# Failure-rate bound from a defect-free inspection

**Claim.** Inspect $n$ independent features. A failed feature is captured with probability $c$. If no failure is found, the upper confidence bound on the failure probability at level $1-a$ is

$$p_U=\frac{1-a^{1/n}}{c},\qquad\text{provided } p_U\le 1 .$$

If the expression exceeds 1, the bound is 1. For fixed $a$ and $c$ and growing $n$, $p_U$ approaches $-\ln a/(cn)$.

## 1. Premises and conventions

**Failure.** A pillar has a list of limits: presence, edge placement in $x$, edge placement in $y$, and so on. It is *failed* if it violates at least one limit. Otherwise it is *good*.

**Premises of the basic model.**

1. Each of the $n$ inspected features fails with the same probability $p$, where $0\le p\le 1$.
2. A failed feature is reported with probability $c$, where $0<c\le 1$. The value of $c$ is known.
3. A good feature is not reported.
4. The pairs (failure state, report) of different features are independent.
5. The number $n\ge 1$ is fixed before the inspection.

**Notation.** $D$ is the number of reported features. "No failure is found" means $D=0$. The risk $a$ satisfies $0<a<1$, and $\ln$ is the natural logarithm. Write $L=-\ln a$, so $L>0$.

**Confidence bound.** A rule assigns a number $U(D)$ to each outcome. It is an upper confidence bound at level $1-a$ if

$$P_p\big(p>U(D)\big)\le a\qquad\text{for every } p\in[0,1].$$

The probability refers to the random outcome $D$ at fixed $p$. It is not a probability distribution for $p$ after the inspection.

## 2. Probability of finding nothing

**One feature.** A report requires a failure and its capture:

$$P(\text{report})=P(\text{failed})\,P(\text{report}\mid\text{failed})=pc .$$

Hence $P(\text{no report})=1-cp$.

**All features.** By premise 4 the probabilities multiply:

$$g(p)\equiv P_p(D=0)=(1-cp)^n. \tag{1}$$

**Second route.** Let $k$ of the $n$ features be failed. This has probability $\binom nk p^k(1-p)^{n-k}$. All $k$ escape with probability $(1-c)^k$. Summing over $k$,

$$\sum_{k=0}^n\binom nk\,[p(1-c)]^k(1-p)^{n-k}=\big[p(1-c)+1-p\big]^n=(1-cp)^n ,$$

by the binomial theorem. This agrees with (1).

**Nothing found is not nothing failed.** For $cp<1$, Bayes' theorem gives for an inspected, unreported feature

$$P(\text{failed}\mid\text{no report})=\frac{p(1-c)}{1-cp}.$$

For $c<1$ and $p>0$ this is positive. A clean report therefore does not certify the inspected features themselves.

## 3. The bound

**Construction.** Seek the value of $p$ at which a clean report has probability $a$:

$$(1-cp)^n=a .$$

Since $1-cp\ge 0$, take the positive $n$th root:

$$1-cp=a^{1/n}\quad\Longrightarrow\quad p=\frac{1-a^{1/n}}{c}\equiv p_U. \tag{2}$$

Because $0<a^{1/n}<1$, $p_U$ is positive. It may exceed 1, whereas $p$ may not. Define the rule

$$U(0)=\min(1,p_U),\qquad U(D)=1\ \text{ for } D\ge 1. \tag{3}$$

The second part makes the rule complete: every outcome has an assigned bound.

**Coverage.** Take any $p\in[0,1]$.

- Case $p\le U(0)$. Then $p\le U(D)$ for every outcome. The error probability is 0.
- Case $p>U(0)$. Since $p\le 1$, it follows that $U(0)<1$, hence $U(0)=p_U$ and $p>p_U$. An error occurs precisely when $D=0$. From $p>p_U$ follows $0\le 1-cp<a^{1/n}$, so the error probability is $(1-cp)^n<a$.

In both cases the error probability is at most $a$. Rule (3) is an upper confidence bound at level $1-a$.

**No smaller value will do.** Suppose some rule with the required coverage reports $u<\min(1,p_U)$ at $D=0$. Choose $p\ge 0$ with $u<p<\min(1,p_U)$. Then $1-cp>a^{1/n}$, and therefore

$$P_p(D=0)=(1-cp)^n>a .$$

Each such outcome is an error, because $p>u$. The error probability exceeds $a$, a contradiction. Under the premises of Section 1, $\min(1,p_U)$ is the smallest bound that a clean report can support.

**When the bound says something.** From (2),

$$p_U\le 1\iff 1-c\le a^{1/n}\iff (1-c)^n\le a .$$

The last expression is the probability of a clean report when every feature is failed. If it exceeds $a$, even $p=1$ cannot be excluded, and the bound is 1.

## 4. The logarithmic form

Set $x=L/n>0$. Then $a^{1/n}=e^{-x}$ and $cp_U=1-e^{-x}$.

**Upper side.** The tangent to the convex function $e^{-x}$ at 0 lies below it: $e^{-x}\ge 1-x$. Hence $1-e^{-x}\le x$.

**Lower side.** Likewise $e^x\ge 1+x$, so $e^{-x}\le 1/(1+x)$. Hence $1-e^{-x}\ge x/(1+x)$.

Insert $x=L/n$ and divide by $c$:

$$\frac{L}{c\,(n+L)}\le p_U\le\frac{L}{cn}. \tag{4}$$

Two consequences follow.

- The form $L/(cn)=-\ln a/(cn)$ is never below $p_U$. Replacing $p_U$ by it keeps the coverage.
- The ratio of $L/(cn)$ to $p_U$ lies between 1 and $1+L/n$. It tends to 1 for $n\to\infty$ at fixed $a$.

**Rule of three.** For $a=$ 0.05, that is a level of 95 percent, $L=$ 2.9957. This is below 3. Therefore

$$p_U\le\frac{L}{cn}<\frac{3}{cn}.$$

Rounding $L$ up to 3 keeps the coverage as well. If $3/(cn)$ exceeds 1, it is replaced by 1.

Inequality (4) encloses $p_U$ between two simple forms, and all three are plotted against $n$ for $a=$ 0.05 and an assumed capture probability $c=$ 0.9. For few features the curves are clearly apart, and $L/(cn)$ even rises well above 1, the largest possible $p$. With growing $n$ they merge, so that the logarithmic form can stand for $p_U$.

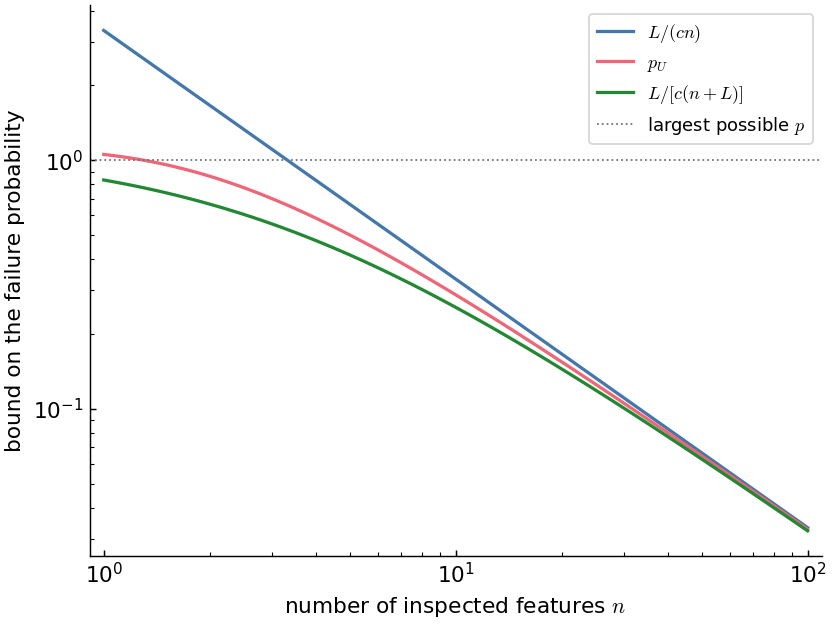

## 5. Pillars sampled over one field

The basic model treats $p$ as the parameter of a random process. For one finished field a different quantity is of interest: the fraction of its pillars that are failed. The same formula bounds it, with the randomness supplied by the sampling.

**Premises for the field.**

- The field holds $N$ pillars, of which $K$ are failed. Both numbers are fixed, and $K$ is unknown. The failed fraction is $\varphi=K/N$.
- A sample of $n\le N$ different pillars is drawn. Every set of $n$ pillars is equally likely, regardless of where the failures lie.
- Given the sample, each failed pillar in it is captured independently with probability $c$. Good pillars are not reported.

The $K$ failures may be scattered or clustered. Independence of the failures is not assumed here.

**Probability of a clean report.** Give pillar $i$ the number

$$x_i=\begin{cases}1-c & \text{if failed},\\ 1 & \text{if good}.\end{cases}$$

This is its probability of no report when inspected. For a given sample $S$, the probability of a clean report is $\prod_{i\in S}x_i$. Averaging over all samples,

$$P(D=0)=\binom Nn^{-1}\sum_{|S|=n}\ \prod_{i\in S}x_i . \tag{5}$$

The sum is the elementary symmetric polynomial of degree $n$ in $x_1,\dots,x_N$. Maclaurin's inequality holds for nonnegative numbers: the normalised elementary symmetric polynomial of degree $n$ is at most the $n$th power of the arithmetic mean. The mean here is

$$\frac1N\sum_{i=1}^N x_i=\frac{(N-K)+K(1-c)}{N}=1-c\varphi .$$

Therefore

$$P(D=0)\le(1-c\varphi)^n . \tag{6}$$

**Transfer of the bound.** Use rule (3) for $\varphi$. An error requires $D=0$ and $\varphi>U(0)$. The latter implies $\varphi>p_U$, so by (6) the error probability is at most $(1-c\varphi)^n<a$. Hence $\min(1,p_U)$ is an upper confidence bound on the failed fraction.

**Number of failed pillars.** Multiply by $N$. Since $K$ is an integer,

$$K\le\big\lfloor N\min(1,p_U)\big\rfloor$$

is the corresponding bound on the count, at the same confidence level.

**Separate limits.** Let $K_r$ be the number of pillars that violate limit $r$. Each of them is failed, so $K_r\le K$. The bound on $K$ therefore covers every $K_r$ simultaneously. The risk $a$ need not be divided among the limits. The capture probability $c$ must apply to a failed pillar whichever limit it violates.

## 6. Which premises can be relaxed

**Unequal failure probabilities.** Return to independent features and let feature $i$ fail with probability $p_i$. Put $\bar p=\frac1n\sum_i p_i$. The inequality of arithmetic and geometric means gives

$$P(D=0)=\prod_{i=1}^n(1-cp_i)\le\left[\frac1n\sum_{i=1}^n(1-cp_i)\right]^n=(1-c\bar p)^n .$$

The coverage argument of Section 3 then applies to $\bar p$. The bound concerns the mean over the inspected features, not the largest $p_i$.

**Unequal capture.** Let failed feature $i$ be captured with probability $c_i\ge c$. Then $1-c_ip\le 1-cp$, and the product is at most $(1-cp)^n$. In the field model $x_i$ becomes $1-c_i\le 1-c$ for a failed pillar, which lowers (5). A lower limit on the capture probability is sufficient in both models.

**False reports.** In the basic model, let a good feature be reported with probability $f$. The probability of no report per feature becomes

$$1-cp-f(1-p)\le 1-cp .$$

After a clean report the same bound holds.

**Capture probability from a calibration.** Suppose calibration data yield a lower bound $c_L$ with $P(c_L>c)\le b$. Report $\min\big(1,(1-a^{1/n})/c_L\big)$ after a clean inspection, and 1 if $c_L=0$ or $D\ge1$.

If $c_L\le c$, the reported value is at least that of rule (3). An error then implies an error of rule (3), which has probability at most $a$. The remaining event $c_L>c$ has probability at most $b$. The union bound gives a total error probability of at most $a+b$. The confidence level is at least $1-a-b$.

One such calibration uses $m$ features known to be failed, captured independently with probability $c$. Set $c_L=b^{1/m}$ if all $m$ are captured, and $c_L=0$ otherwise. If $c<b^{1/m}$, then $P(c_L>c)=c^m<b$. If $c\ge b^{1/m}$, then $c_L\le c$ for every outcome. The requirement is met.

## 7. Why independence matters

Replace premise 4 by a block model. The $n=Bm$ inspected features form $B$ independent blocks of $m$ features each. All features of a block fail together with probability $p$, or all are good. Captures remain independent.

A failed block escapes if all its $m$ features escape, with probability $(1-c)^m$. The probability of a clean report is

$$P(D=0)=\big[1-p+p(1-c)^m\big]^B=\big[1-c_mp\big]^B,\qquad c_m=1-(1-c)^m .$$

This is (1) with $n\to B$ and $c\to c_m$. The bound becomes

$$p_{\rm block}=\frac{1-a^{m/n}}{1-(1-c)^m}, \tag{7}$$

again replaced by 1 if it is larger.

**Comparison.** The function $t^m$ is convex for $t\ge0$. Apply Jensen's inequality to the value 1 with weight $1-p$ and the value $1-c$ with weight $p$:

$$(1-cp)^m\le(1-p)+p(1-c)^m .$$

Raise both sides to the power $B$. The left side is the clean-report probability for $n$ independent features, the right side that of the block model. At equal $p$, shared failures make a clean report at least as likely. Hence $\min(1,p_{\rm block})\ge\min(1,p_U)$: using (2) for such blocks can claim too much.

**Repeated views.** Viewing each of $B$ features $m$ times, with independent captures, gives the same probability of a clean report. The comparison therefore also says that $Bm$ views of different independent features give a bound at least as tight as $m$ views of each of $B$ features.

**Meaning for the field.** If whole patches are inspected and failures are shared within a patch, the number of patches $B$ enters (7) through the exponent $m/n=1/B$. If single pillars are drawn at random as in Section 5, clustering of the failures does not impair the bound on $\varphi$, since (6) holds for every arrangement.

## 8. Planning the sample

Let the required bound be $p_t$, with $0<p_t\le 1$ and $cp_t<1$. A clean report must give $p_U\le p_t$, which by (2) is equivalent to

$$(1-cp_t)^n\le a .$$

Take logarithms. Since $\ln(1-cp_t)<0$, division reverses the inequality:

$$n\ge\frac{\ln a}{\ln(1-cp_t)} . \tag{8}$$

The smallest sample is the right side rounded up to an integer. Because $-\ln(1-y)\ge y$ for $0\le y<1$, the simpler condition $n\ge L/(cp_t)$ is sufficient.

In the field model this size must also satisfy $n\le N$. Its sufficiency follows from (6).

## 9. Numerical illustration: imprinted memory pillars

**Model system.** One imprinted field holds $N=$ 100000000 memory pillars. A random sample of $n=$ 400000 different pillars is inspected, as in Section 5. No failure is found. The capture probability is assumed to be $c=$ 0.9. The risk is $a=$ 0.05.

**Step 1: the root.** The bound on $c\varphi$ is

$1-a^{1/n}=$ 7.489 × 10⁻⁶.

**Step 2: divide by the capture probability.**

$p_U=$ 8.321 × 10⁻⁶.

This is below 1, so it is the reported bound on the failed fraction $\varphi$.

**Step 3: compare the short forms.**

| Form | Value |
|---|---|
| $[1-a^{1/n}]/c$ | 8.321 × 10⁻⁶ |
| $-\ln a/(cn)$ | 8.321 × 10⁻⁶ |
| $3/(cn)$ | 8.333 × 10⁻⁶ |

The logarithmic form exceeds $p_U$ by a relative amount of 3.7 × 10⁻⁶. The rule of three exceeds it by 0.14 percent.

**Step 4: count for the field.** $\lfloor Np_U\rfloor=$ 832. At a confidence level of 95 percent, the field contains at most this many failed pillars. The clean sample does not establish that it contains none.

**Step 5: sample for a tighter requirement.** Let the required bound be $p_t=$ 5 × 10⁻⁶. Equation (8), rounded up, gives $n=$ 665717 pillars. This number is to be fixed before a new sample is drawn, and that sample must again be free of reports.

**Result.** For the model field with the assumed capture probability, the clean inspection supports $\varphi\le$ 8.321 × 10⁻⁶ at the stated confidence level.